Drift of a skyrmion lattice under spin-transfer torque

Problem

A model chiral magnet stands in for MnSi at 28 K. Its parameters are assumed, so the results belong to the model: magnetization M = 100 kA/m, current polarization P = 0.1, damping α = 0.04 and non-adiabaticity β = 0.1. Electrons flow along +x with current density j = 5 × 10⁶ A/m², taken to exceed the depinning threshold. The lattice slides rigidly, with pinning force and thermal noise set to zero.

The unit magnetization m is independent of z. Each lattice cell contains one whole skyrmion of radius R with the assumed profile, in polar coordinates (r, φ),

m = (−sin θ sin φ, sin θ cos φ, cos θ),

where θ = π(1 − r/R) for r < R and θ = 0 outside. Find the lattice velocity v and its angle to the electron flow.

Solution

Step 1. The drive

We use the Landau–Lifshitz–Gilbert equation with adiabatic and non-adiabatic torques,

∂_t m + (u·∇)m = −γ m×B + α m×∂_t m + β m×(u·∇)m.

Here γ > 0 is the gyromagnetic ratio and B the effective field. For a Landé factor of 2, the spin drift velocity u points along +x with magnitude

u = Pμ_B j/(eM)
= 0.1 × (9.274 × 10⁻²⁴ A m²) × (5 × 10⁶ A/m²)/[(1.602 × 10⁻¹⁹ A s) × (1.00 × 10⁵ A/m)]
= 0.2894 mm/s.

Predict: what replaces the time derivative for a rigid texture?

Step 2. Projection

For m(x − v_x t, y − v_y t), we have ∂_t m = −(v·∇)m, so

((u − v)·∇)m = −γ m×B + m×((βu − αv)·∇)m.

Take the scalar product with m×∂_i m, for i = x, y, and integrate over a cell.

Predict: does the field term survive?

It becomes −γ∫B·∂_i m dA, proportional to the energy change under translation, which vanishes without pinning. The other terms contain

g = ∫m·(∂_x m×∂_y m) dA = 4πQ,
∫∂_i m·∂_k m dA = d δ_ik.

Q is the topological charge; the skyrmion's axial symmetry makes the second integral isotropic. The two projections read

−g v_y = d(βu − αv_x),
−g(u − v_x) = −αd v_y.

Predict: what is v when α = β?

Step 3. The velocity

Solving the pair gives

v_x = u(g² + αβd²)/(g² + α²d²),
v_y = u(α − β)gd/(g² + α²d²).

For α = β the lattice moves with v_x = u and v_y = 0. Otherwise it is deflected, and reversing Q reverses the deflection.

Predict: will the radius R matter?

Step 4. The integrals

With θ′ = dθ/dr and s = πr/R,

g = 2π∫₀ᴿ θ′ sin θ dr = −4π, so Q = −1,

d = π∫₀ᴿ (θ′² + sin²θ/r²) r dr = π[π²/2 + ∫ (sin²s/s) ds] = 19.33,

where s runs from 0 to π. Both are dimensionless, and R has cancelled.

Predict: with β > α and g < 0, which sign has v_y?

Step 5. The numbers

The product (α − β)g is positive, so the lattice deflects toward +y:

v_x = 0.2894 mm/s × 159.41/158.51 = 0.2911 mm/s,
v_y = 0.2894 mm/s × 14.58/158.51 = 0.0266 mm/s.

The angle to the electron flow is arctan(v_y/v_x) = 5.22°.

Step 3 gives this angle for any α and β, and the plot shows it against β at fixed g = −4π and d = 19.33, for the problem's damping α = 0.04 and for two larger values. Each curve rises almost linearly and crosses zero at β = α: the lattice deflects toward −y for β < α and toward +y for β > α. At the marked β = 0.1, the curve for α = 0.04 passes through the 5.22° found above.

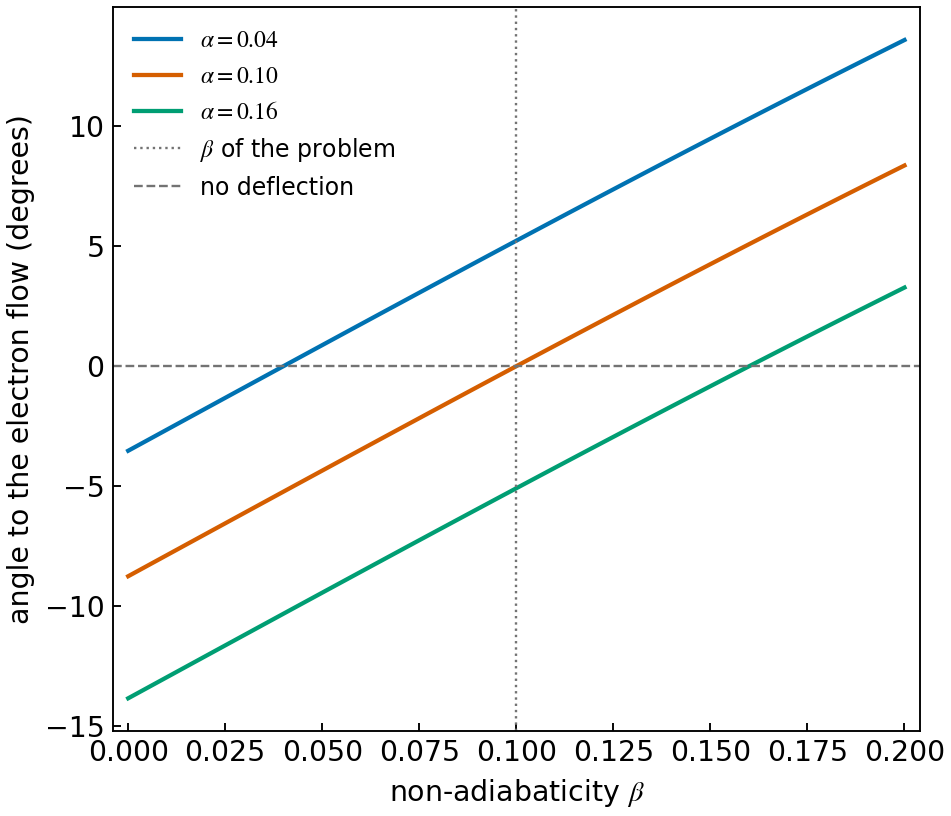

